# Interposer yield at large area: the clean end of the density law

## Problem

A silicon interposer measures 60 mm by 50 mm. I treat its whole area $A$ as sensitive: one killer defect anywhere scraps the part. The defect density $D$ is constant over one interposer but varies from one interposer to the next. At fixed $D$ the defect count is Poisson with mean $AD$.

Across the population, $D$ follows a gamma law with shape $a=3$ and an assumed mean $D_0$ = 0.6 cm$^{-2}$. With scale $\theta=D_0/a$, its probability density is

$$f(D)=\frac{D^{a-1}e^{-D/\theta}}{\Gamma(a)\,\theta^{a}},\qquad D>0 .$$

1. Find the leading form of the yield at large $A$ for any density law with $f(D)\sim cD^{a-1}$ as $D\to0^+$, where $a>0$ and $0<c<\infty$.
2. Evaluate it for this interposer and for areas two and four times as large, and compare with the full gamma-law yield.
3. Find the area above which the leading form exceeds the gamma-law yield by less than 10%.
4. Replace the gamma law by a law with the same $a$ and $c$ but no dirty tail: $f_p(D)=cD^2$ for $0<D<D_1$, and zero above. Compare the yields.
5. Find the mean defect density of the interposers that pass.

## Solution

### 1. The large-area law

A part passes if it has no killer defect. At fixed $D$ that has probability $e^{-AD}$, so averaging over the population gives

$$Y(A)=\int_0^\infty f(D)\,e^{-AD}\,dD .$$

I want the limit of $A^aY(A)$. I pick any $\varepsilon$ with $0<\varepsilon<1$. The premise on $f$ supplies a density $\delta>0$ such that

$$(1-\varepsilon)\,cD^{a-1}\le f(D)\le(1+\varepsilon)\,cD^{a-1},\qquad 0<D<\delta .$$

I split the integral at $\delta$. Above the split, $e^{-AD}\le e^{-A\delta}$ and $f$ integrates to at most 1, so

$$0\le A^a\int_\delta^\infty f(D)\,e^{-AD}\,dD\le A^ae^{-A\delta}\to0 .$$

Below the split, I substitute $x=AD$ in the bounding integral:

$$A^a\int_0^\delta cD^{a-1}e^{-AD}\,dD=c\int_0^{A\delta}x^{a-1}e^{-x}\,dx\to c\,\Gamma(a).$$

Every limit point of $A^aY$ therefore lies between $(1-\varepsilon)c\,\Gamma(a)$ and $(1+\varepsilon)c\,\Gamma(a)$. Since $\varepsilon$ can be made as small as I like,

$$\boxed{Y(A)\sim c\,\Gamma(a)\,A^{-a}\qquad(A\to\infty)}$$

The proof used normalisation and the behaviour of $f$ at $D\to0^+$. Two normalised laws that share $a$ and $c$ thus share the leading term, whatever they do at higher densities. If a change in the dirty part forces a rescaling of the clean part to restore normalisation, $c$ changes, and the new $c$ must be used.

Units: $f$ is a probability per density, so it carries cm$^2$. Then $c$ carries cm$^{2a}$, which $A^{-a}$ cancels.

### 2. Numbers for the gamma law

The area is $A$ = 30 cm$^2$ and the scale is $\theta=D_0/3$ = 0.200 cm$^{-2}$. As $D\to0^+$ the exponential in $f$ tends to 1, so

$$c=\frac{1}{\Gamma(3)\,\theta^3}=\frac{1}{2\theta^3},$$

which is 62.5 cm$^6$. The leading yield is

$$Y_{\rm lead}=\frac{2c}{A^3}=\frac{1}{(\theta A)^3}.$$

For the full yield I combine the two exponentials:

$$Y=\frac{1}{2\theta^3}\int_0^\infty D^2e^{-(A+1/\theta)D}\,dD=\frac{1}{2\theta^3}\,\frac{2}{(A+1/\theta)^3}=\frac{1}{(1+\theta A)^3}.$$

The dimensionless size that matters is $\theta A$, equal to 6 for the given part.

| Area (cm$^2$) | $Y_{\rm lead}$ | Gamma-law $Y$ | $Y_{\rm lead}/Y$ |
|---|---|---|---|
| 30 | 0.00463 | 0.00292 | 1.59 |
| 60 | 5.79 × 10⁻⁴ | 4.55 × 10⁻⁴ | 1.27 |
| 120 | 7.23 × 10⁻⁵ | 6.40 × 10⁻⁵ | 1.13 |

Each doubling of area divides the leading yield by $2^3=8$. The ratio in the last column falls towards 1, as the limit requires.

If I gave every interposer the mean density instead, the yield of the given part would be $e^{-AD_0}$ = 1.52 × 10⁻⁸. This is below the gamma-law value because it removes the clean parts from the population.

### 3. Area for a stated accuracy

Dividing the two closed forms gives

$$\frac{Y_{\rm lead}}{Y}=\left(1+\frac{1}{\theta A}\right)^3 .$$

This decreases with $A$. I call the permitted fractional excess $\eta$ and set the ratio equal to $1+\eta$:

$$A_\eta=\frac{1}{\theta\left[(1+\eta)^{1/3}-1\right]} .$$

With $\eta$ = 10%, $A_\eta$ = 155 cm$^2$. Above this area the excess is smaller than the stated limit. The given interposer lies below it, so for that part I quote the full gamma-law yield.

### 4. Same clean end, no dirty tail

Normalisation of $f_p$ requires $cD_1^3/3=1$. With $c=1/(2\theta^3)$ this fixes

$$D_1=\left(\frac{3}{c}\right)^{1/3}=6^{1/3}\,\theta ,$$

or 0.363 cm$^{-2}$. The mean density of this law is

$$\int_0^{D_1}cD^3\,dD=\frac{cD_1^4}{4}=\frac{3D_1}{4},$$

or 0.273 cm$^{-2}$, less than half of $D_0$. Writing $z=AD_1$ and integrating by parts twice, I get

$$Y_p=c\int_0^{D_1}D^2e^{-AD}\,dD=\frac{2c}{A^3}\left[1-e^{-z}\left(1+z+\frac{z^2}{2}\right)\right].$$

The bracket tends to 1 as $A$ grows, so the leading term is again $2c/A^3$. The yields for the three areas are:

| Area (cm$^2$) | $Y_p$ | $Y_p/Y_{\rm lead}$ |
|---|---|---|
| 30 | 0.00462 | 0.99869 |
| 60 | 5.79 × 10⁻⁴ | 1.0000 |
| 120 | 7.23 × 10⁻⁵ | 1.0000 |

The two laws have different means but the same large-area limit. What differs is the approach: the correction is algebraic in $1/(\theta A)$ for the gamma law, and for $f_p$ it carries the factor $e^{-z}$.

The curve for $f_p$ levels off at 1 while the gamma-law curve is still climbing towards it. Both show the yield divided by $Y_{\rm lead}$ against area, with $\theta$ fixed at 0.200 cm$^{-2}$ and the same $c$ in both laws. At the area of the given interposer, $f_p$ has all but reached the leading form, whereas the gamma law remains well below it.

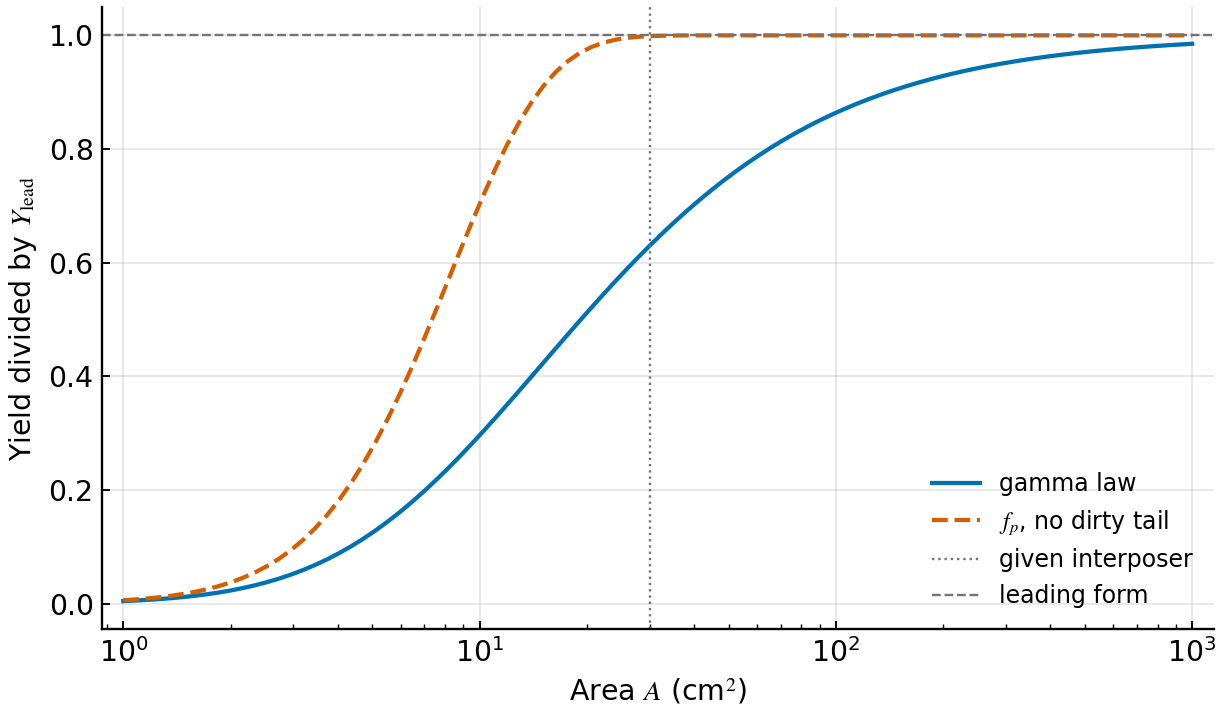

### 5. Which interposers pass

By Bayes' theorem, the density law among passing parts is $f(D)e^{-AD}/Y(A)$. For the gamma law its mean is

$$\langle D\rangle_{\rm pass}=\frac{1}{Y}\int_0^\infty D\,f(D)\,e^{-AD}\,dD=\frac{3\theta}{1+\theta A}=\frac{D_0}{1+\theta A}.$$

For the given part this is 0.0857 cm$^{-2}$, against a population mean of 0.6 cm$^{-2}$. As $\theta A\to\infty$ it approaches $3/A$, in which $D_0$ no longer appears.

The same scale follows for any law covered by part 1. In terms of $x=AD$, the probability density among passing parts is

$$\frac{f(x/A)\,e^{-x}}{A\,Y(A)}\to\frac{cx^{a-1}A^{-a}e^{-x}}{c\,\Gamma(a)A^{-a}}=\frac{x^{a-1}e^{-x}}{\Gamma(a)}$$

at each fixed $x>0$. The passing parts therefore come from densities of order $1/A$, a window that closes on $D=0$ as the area grows. This is why $a$ and $c$ set the leading yield.

**Answer for the given interposer:** the gamma-law yield is 0.00292, the large-area form gives 0.00463, and the parts that pass have a mean density of 0.0857 cm$^{-2}$. These values belong to the model with the assumed $D_0$.